\section*{Premises and statement}

\paragraph{Two populations.}
Water in a polymer film is divided into mobile molecules, of number density $c(x,t)$, and molecules held at polar groups, of number density $b(x,t)$. The total density is $u=c+b$. The groups are modelled as identical, immobile sites of uniform density $N$, each holding at most one molecule. All densities refer to unit volume of film. Mobile molecules diffuse with a constant coefficient $D$, bound molecules do not move, and the temperature and the film dimensions are constant. The results apply equally to any infiltrating precursor that obeys these premises.

\paragraph{Two rate constants with different units.}
Per unit volume, capture occurs at the rate $k_{\mathrm{on}}c(N-b)$ and release at the rate $k_{\mathrm{off}}b$. Thus $k_{\mathrm{on}}$ is a volume per time and $k_{\mathrm{off}}$ is an inverse time. We define
\begin{equation}
a=Nk_{\mathrm{on}},\qquad K=\frac{a}{k_{\mathrm{off}}},\qquad R=1+K,\qquad \Gamma=a+k_{\mathrm{off}}=Rk_{\mathrm{off}}.
\label{eq:defs}
\end{equation}
Here $a$ is the capture rate of one mobile molecule among empty sites, and $K$ and $R$ are pure numbers.

\paragraph{What the gas fixes.}
The free surface lies at $x=0$ and an impermeable substrate at $x=L$. The gas sets the mobile density at the surface, without a surface barrier, to $c_s$ during exposure and to zero during the purge. The trap-free film used for comparison has $N=0$ and the same $D$, $c_s$ and $L$.

\paragraph{The statement.}
For dilute filling, $b\ll N$, and local equilibrium between the two populations, water obeys a diffusion equation whose coefficient and equilibrium total density are
\begin{equation}
D_{\mathrm{eff}}=\frac{D}{1+Nk_{\mathrm{on}}/k_{\mathrm{off}}}=\frac{D}{R},\qquad u_{\mathrm{eq}}=Rc_s .
\label{eq:result}
\end{equation}
Trapping multiplies the equilibrium uptake and the time needed to penetrate a given depth by the same factor $R$.

\section*{Route A: the balance of densities}

\paragraph{Add the equations before approximating.}
Fick's law gives the flux $J=-D\,\partial_xc$. With $r$ the net rate of capture, the two populations obey
\begin{equation}
\partial_tc=D\,\partial_x^2c-r,\qquad \partial_tb=r,\qquad r=k_{\mathrm{on}}c(N-b)-k_{\mathrm{off}}b .
\label{eq:kinetic}
\end{equation}
In the sum, $r$ cancels whatever the rate constants are:
\begin{equation}
\partial_t(c+b)=D\,\partial_x^2c .
\label{eq:balance}
\end{equation}
Both populations appear in the storage term on the left, while the transport term on the right contains the mobile population alone.

\paragraph{What local equilibrium sets equal.}
The premise is that $|r|$ is small compared with each of the two opposing rates. Equating those rates and solving for $b$ gives the Langmuir isotherm,
\begin{equation}
b=\frac{N\kappa c}{1+\kappa c},\qquad \kappa=\frac{k_{\mathrm{on}}}{k_{\mathrm{off}}},\qquad N\kappa=K .
\label{eq:isotherm}
\end{equation}
This does not permit dropping $r$ from the equation for $c$. Since $r=\partial_tb=(db/dc)\,\partial_tc$, the net rate exceeds $\partial_tc$ in magnitude wherever $db/dc>1$. The isotherm is therefore inserted into \eqref{eq:balance}, from which $r$ is absent.

\paragraph{The slope of the isotherm sets the delay.}
The chain rule turns \eqref{eq:balance} into
\begin{equation}
\left[1+\frac{K}{(1+\kappa c)^2}\right]\partial_tc=D\,\partial_x^2c .
\label{eq:nonlinear}
\end{equation}
The bracket is the storage capacity $du/dc$: the amount of water that must arrive to raise the mobile density by one unit.

\paragraph{Dilute refers to the sites.}
The occupied fraction is $b/N=\kappa c/(1+\kappa c)$, so dilute filling means $\kappa c\ll1$. This places no limit on $K$, and most of the water can be bound while most of the sites are empty. Because $1-(1+z)^{-2}\le2z$ for $z\ge0$, the bracket in \eqref{eq:nonlinear} falls short of $R$ by a relative amount of at most $2\kappa c$. In the dilute limit,
\begin{equation}
b=Kc,\qquad u=Rc,\qquad \partial_tc=\frac{D}{R}\,\partial_x^2c .
\label{eq:linear}
\end{equation}
At equilibrium with the gas, $c=c_s$ throughout and $u=Rc_s$. Both parts of \eqref{eq:result} follow.

\paragraph{Which gradient goes with which coefficient.}
The flux has two equivalent forms,
\begin{equation}
J=-D\,\partial_xc=-D_{\mathrm{eff}}\,\partial_xu .
\end{equation}
A free-standing membrane of thickness $L$, held at $c_s$ on one face and at zero on the other, therefore carries the steady flux $Dc_s/L$ for any $N$. The factor $R$ in the uptake cancels the factor $1/R$ in the diffusivity.

\paragraph{Time scales with $R$, depth with $1/\sqrt R$.}
Take an initially dry film with $L\gg\sqrt{D_{\mathrm{eff}}t}$, treated as a half-space. The solution of \eqref{eq:linear} and the uptake per area, $M=\int u\,dx$, are
\begin{equation}
c=c_s\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt/R}}\right),\qquad M=2c_s\sqrt{\frac{RDt}{\pi}},
\label{eq:erfc}
\end{equation}
where $\int_0^\infty\mathrm{erfc}\,z\,dz=1/\sqrt{\pi}$ has been used. A given value of $c/c_s$ reaches a given depth $R$ times later than in the trap-free film. As long as the trap-free film is also a half-space, $L\gg\sqrt{Dt}$, that value lies shallower by the factor $\sqrt R$ at a given time, and the film with traps has absorbed $\sqrt R$ times as much water.

\paragraph{The purge has the same delay.}
Let the film be in equilibrium with the gas when the purge starts at $t=0$. The modes that vanish at $x=0$ and carry no flux at $x=L$ are $\sin q_nx$, with $q_n=(2n+1)\pi/(2L)$ and $n=0,1,2,\dots$ A uniform profile of unit height has the coefficients $4/[(2n+1)\pi]$. Each mode has the spatial mean $2/[(2n+1)\pi]$ and decays at the rate $D_{\mathrm{eff}}q_n^2$. With $M_0=Rc_sL$,
\begin{equation}
\frac{M(t)}{M_0}=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\,e^{-(2n+1)^2t/\tau},\qquad \tau=\frac{4RL^2}{\pi^2D}.
\label{eq:purge}
\end{equation}
Reaching a given remaining fraction takes $R$ times as long as without traps. Reaching a given remaining amount takes longer than that, because $M_0$ is also $R$ times larger. Since $M/M_0$ is the fraction of molecules that have not yet left, its time integral is the mean exit time. With $\sum_n(2n+1)^{-4}=\pi^4/96$,
\begin{equation}
\bar t_A=\frac{\pi^2\tau}{12}=\frac{RL^2}{3D}.
\label{eq:meanA}
\end{equation}

\section*{Route B: the clock of a single molecule}

\paragraph{One molecule, two states.}
Follow one molecule in an unbounded medium, and let $\chi(t)$ be 1 while it is mobile and 0 while it is bound. With nearly all sites empty, it is captured at the constant rate $a$ and released at the constant rate $k_{\mathrm{off}}$, independently of its position and history. While mobile it performs Brownian motion with coefficient $D$. Its displacement $X$ then depends on the switching through the accumulated mobile time,
\begin{equation}
T(t)=\int_0^t\chi(t')\,dt' .
\end{equation}
For given $T$, the displacement is Gaussian with zero mean and variance $2DT$. Averaging over the switching, denoted by angle brackets, gives for any wavenumber $q$
\begin{equation}
\langle X^2\rangle=2D\langle T\rangle,\qquad \langle e^{iqX}\rangle=\langle e^{-Dq^2T}\rangle .
\label{eq:clock}
\end{equation}

\paragraph{How often the clock runs.}
The probability $p=\langle\chi\rangle$ of being mobile obeys $dp/dt=-ap+k_{\mathrm{off}}(1-p)$. Starting from $p_0$,
\begin{equation}
p(t)=f+(p_0-f)e^{-\Gamma t},\qquad f=\frac{k_{\mathrm{off}}}{\Gamma}=\frac1R .
\label{eq:p}
\end{equation}
The initial state is forgotten at the rate $\Gamma$, the sum of the two switching rates. Integration over time gives
\begin{equation}
\langle X^2\rangle=2D\left[ft+(p_0-f)\,\frac{1-e^{-\Gamma t}}{\Gamma}\right].
\label{eq:msd}
\end{equation}
A molecule that starts mobile spreads at first as $2Dt$. For any $p_0$ the slope tends to $2fD$, which identifies $D_{\mathrm{eff}}=fD=D/R$.

\paragraph{A linear variance is not yet a diffusion equation.}
From here on take the stationary start $p_0=f$, for which $\langle X^2\rangle=2D_{\mathrm{eff}}t$ at every time. A fraction $(1-f)e^{-k_{\mathrm{off}}t}$ of the molecules has nevertheless not moved at all, so the distribution is not Gaussian. It becomes Gaussian when the relative fluctuations of $T$ die out, and these must be calculated.

\paragraph{How much the clock fluctuates.}
The probability of being mobile at two times a lag $s\ge0$ apart is $f$ times the solution \eqref{eq:p} with $p_0=1$. The covariance of $\chi$ is therefore $f(1-f)e^{-\Gamma s}$. Integrating over both times,
\begin{equation}
\mathrm{Var}\,T=2f(1-f)\int_0^t(t-s)e^{-\Gamma s}\,ds=\frac{2f(1-f)}{\Gamma^2}\left(\Gamma t-1+e^{-\Gamma t}\right).
\label{eq:var}
\end{equation}
The last bracket is at most $\Gamma t$. With $\langle T\rangle=ft$ and $(1-f)/f=K$,
\begin{equation}
\frac{\mathrm{Var}\,T}{\langle T\rangle^2}\le\frac{2K}{R\,k_{\mathrm{off}}t}.
\end{equation}

\paragraph{The Gaussian limit, with a bound.}
Expand $e^{-Dq^2T}$ about $T=ft$ by Taylor's theorem. The linear term averages to zero, and for $T\ge0$ the second derivative lies between zero and $(Dq^2)^2$. The averaged remainder thus lies between zero and $\frac12(Dq^2)^2\,\mathrm{Var}\,T$, so that
\begin{equation}
0\le\langle e^{iqX}\rangle-e^{-D_{\mathrm{eff}}q^2t}\le\left(D_{\mathrm{eff}}q^2t\right)^2\frac{K}{R\,k_{\mathrm{off}}t}.
\label{eq:bound}
\end{equation}
At fixed $D_{\mathrm{eff}}q^2t$ the bound vanishes as $k_{\mathrm{off}}t\to\infty$. The limit $e^{-D_{\mathrm{eff}}q^2t}$ is the Fourier transform of the point-source solution of $\partial_tu=D_{\mathrm{eff}}\,\partial_x^2u$. By superposition, a population of independent molecules obeys this equation in that limit.

\paragraph{Why the uptake carries the same factor.}
At equilibrium each molecule is mobile with probability $f$, wherever it is, so the mobile density is $fu_{\mathrm{eq}}$. The gas fixes this density at $c_s$, and hence $u_{\mathrm{eq}}=c_s/f=Rc_s$. One probability $f$ is both the fraction of its time that a molecule spends moving and the fraction of the molecules that are mobile. This completes the second derivation of \eqref{eq:result}.

\paragraph{The purge as a first passage.}
Now place the molecule in the film at depth $x$. The mean mobile time $t_0(x)$ that it needs to reach the surface obeys the first-passage equation of Brownian motion, $D\,t_0''=-1$, with $t_0(0)=0$ and $t_0'(L)=0$. Therefore
\begin{equation}
t_0(x)=\frac{x(2L-x)}{2D},\qquad \frac1L\int_0^Lt_0\,dx=\frac{L^2}{3D}.
\end{equation}
On the way it is captured $at_0$ times on average, and each stay lasts $1/k_{\mathrm{off}}$ on average. The mean elapsed time for a mobile start is thus $t_0+at_0/k_{\mathrm{off}}=Rt_0$. With probability $1-f=K/R$ the molecule starts bound and must first wait for release. An exponential waiting time has no memory, so this wait also has the mean $1/k_{\mathrm{off}}$. For a uniformly loaded film,
\begin{equation}
\bar t_B=\frac{RL^2}{3D}+\frac{K}{R\,k_{\mathrm{off}}}.
\label{eq:meanB}
\end{equation}
The first term is \eqref{eq:meanA}, and the second is the initial wait.

\section*{What each route assumes}

\paragraph{Shared premises.}
Both routes use one kind of immobile site at uniform density, constant $D$ and rate constants, reversible binding with $k_{\mathrm{off}}>0$, and a surface condition imposed on the mobile population. The equality of the uptake factor and the delay factor refers to a comparison at fixed $D$ and $c_s$.

\paragraph{Route A takes local equilibrium first and dilution last.}
It assumes smooth densities, Fick's law and mass-action kinetics. Equation \eqref{eq:nonlinear} holds at any filling, provided local equilibrium holds. At finite filling the uptake factor is $u/c=1+K/(1+\kappa c)$, whereas the local delay factor is $du/dc=1+K/(1+\kappa c)^2$. The two differ for $K>0$ and $c>0$, and they merge as $\kappa c\to0$. Their equality is a consequence of the linear isotherm.

\paragraph{The equilibrium premise can be tested.}
In the dilute limit, \eqref{eq:kinetic} has $r=ac-k_{\mathrm{off}}b$. Let both densities vary as $e^{-\lambda t}\sin qx$. The equation for $b$ gives $b/c=K/(1-\lambda/k_{\mathrm{off}})$, and the equation for $c$ then requires
\begin{equation}
\lambda^2-(Dq^2+\Gamma)\lambda+Dq^2k_{\mathrm{off}}=0 .
\label{eq:quadratic}
\end{equation}
With $\epsilon=Dq^2/\Gamma=D_{\mathrm{eff}}q^2/k_{\mathrm{off}}$, the smaller root is
\begin{equation}
\lambda_-=\frac{\Gamma}{2}\left[1+\epsilon-\sqrt{(1+\epsilon)^2-\frac{4\epsilon}{R}}\right]=D_{\mathrm{eff}}q^2\left[1-\frac{K}{R}\,\epsilon+O(\epsilon^2)\right].
\label{eq:slow}
\end{equation}
For $\epsilon\ll1$ this mode has $b/c\approx K$, and the other root, close to $\Gamma$, describes the relaxation towards that ratio. Local equilibrium therefore holds for modes that decay slowly compared with release. At $\lambda=k_{\mathrm{off}}$ the left side of \eqref{eq:quadratic} equals $-ak_{\mathrm{off}}<0$, so $\lambda_-<k_{\mathrm{off}}$ for every $q$. Thinning the film cannot raise the final decay rate of a purge above the release rate.

\paragraph{Route B takes dilution first and does not impose local equilibrium.}
It assumes independent molecules, exponential waiting times, switching that is independent of the Brownian path, and release at the point of capture. Dilution enters at the outset, because at finite filling the capture rate $k_{\mathrm{on}}(N-b)$ would depend on the other molecules. Equations \eqref{eq:msd} and \eqref{eq:meanB} hold for slow as well as fast exchange. The condition $k_{\mathrm{off}}t\gg1$ enters afterwards, through \eqref{eq:bound}, to justify the diffusion equation.

\paragraph{The two conditions agree.}
At the decay time $t=1/(D_{\mathrm{eff}}q^2)$ of a mode, $k_{\mathrm{off}}t=1/\epsilon$. The first corrections agree too. To second order in $Dq^2$, the logarithm of $\langle e^{-Dq^2T}\rangle$ is $-Dq^2ft+\frac12(Dq^2)^2\,\mathrm{Var}\,T$. For $\Gamma t\gg1$, equation \eqref{eq:var} turns this into a decay at the rate $D_{\mathrm{eff}}q^2(1-K\epsilon/R)$, as in \eqref{eq:slow}. For a whole film, the two terms of \eqref{eq:meanB} are equal at the thickness
\begin{equation}
L_*=\frac1R\sqrt{\frac{3KD}{k_{\mathrm{off}}}},
\end{equation}
and $\bar t_B/\bar t_A=1+(L_*/L)^2$. The effective diffusivity gives the mean purge time when $L\gg L_*$.

\paragraph{A model film that meets the premises.}
Represent a polyimide layer by a model with the following assumed parameters: $D=$ 10⁻⁷ cm$^2$/s, $N=$ 10²¹ cm$^{-3}$, $k_{\mathrm{on}}=$ 10⁻¹⁷ cm$^3$/s, $k_{\mathrm{off}}=$ 100 s$^{-1}$ and $c_s=$ 10¹⁶ cm$^{-3}$. All figures below belong to this model. They give $K=$ 100, $R=$ 101 and $D_{\mathrm{eff}}=$ 9.90 × 10⁻¹⁰ cm$^2$/s. The filling is dilute, with $\kappa c_s=$ 0.0010, although 99.0\,\% of the water is bound.

For $L=$ 1000 nm the film holds $M_0=$ 1.01 × 10¹⁴ molecules per cm$^2$, and $\tau=$ 4.09 s. By the leading term of \eqref{eq:purge}, the remaining fraction falls to $\eta=$ 0.01 after $\tau\ln[8/(\pi^2\eta)]=$ 18.0 s, against 0.178 s without traps. The lowest mode has $\epsilon=$ 0.00244, and its rate $\lambda_-$ lies 0.24\,\% below $1/\tau$.

\paragraph{A model film that is dilute but too thin.}
The same parameters give $L_*=$ 54.2 nm. For $L=$ 20 nm the lowest mode has $\epsilon=$ 6.11, which violates the equilibrium premise of Route A. Equation \eqref{eq:meanA} would give a mean exit time of 1.35 ms, whereas \eqref{eq:meanB} gives 11.2 ms, of which 9.90 ms is the initial wait for release. The equilibrium uptake is still $R$ times the trap-free value, but the larger part of the mean purge time is now set by $k_{\mathrm{off}}$.

The mean exit time is plotted against the thickness $L$ for both routes and for the trap-free film, with $D$, $N$ and the rate constants of the model held fixed. For $L\gg L_*$ the two routes agree and lie above the trap-free line $L^2/(3D)$ by the factor $R=$ 101. Below $L_*=$ 54.2 nm, $\bar t_A$ keeps falling as $L^2$, whereas $\bar t_B$ levels off at the initial wait of 9.90 ms.

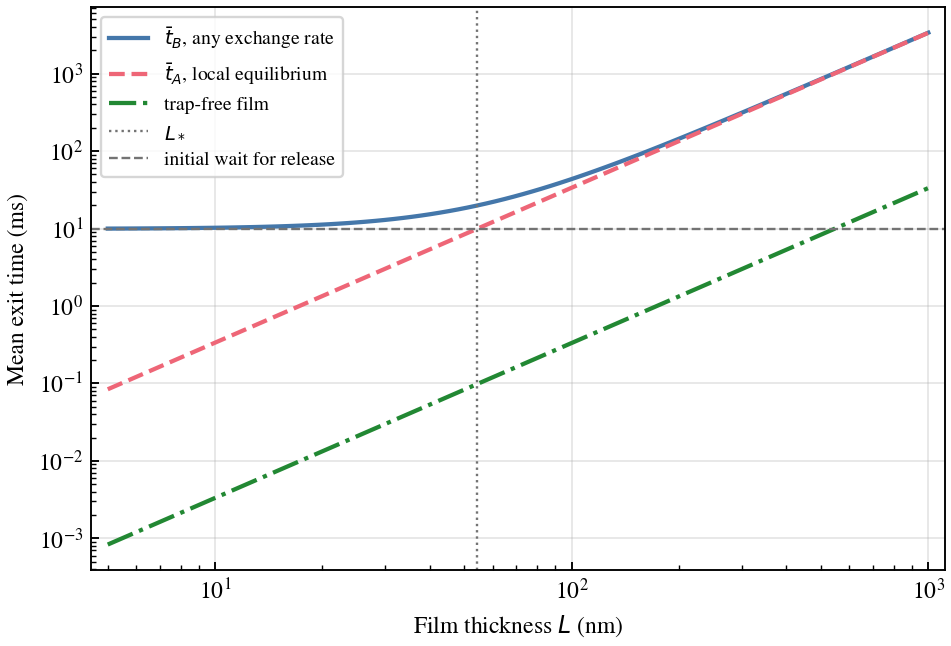

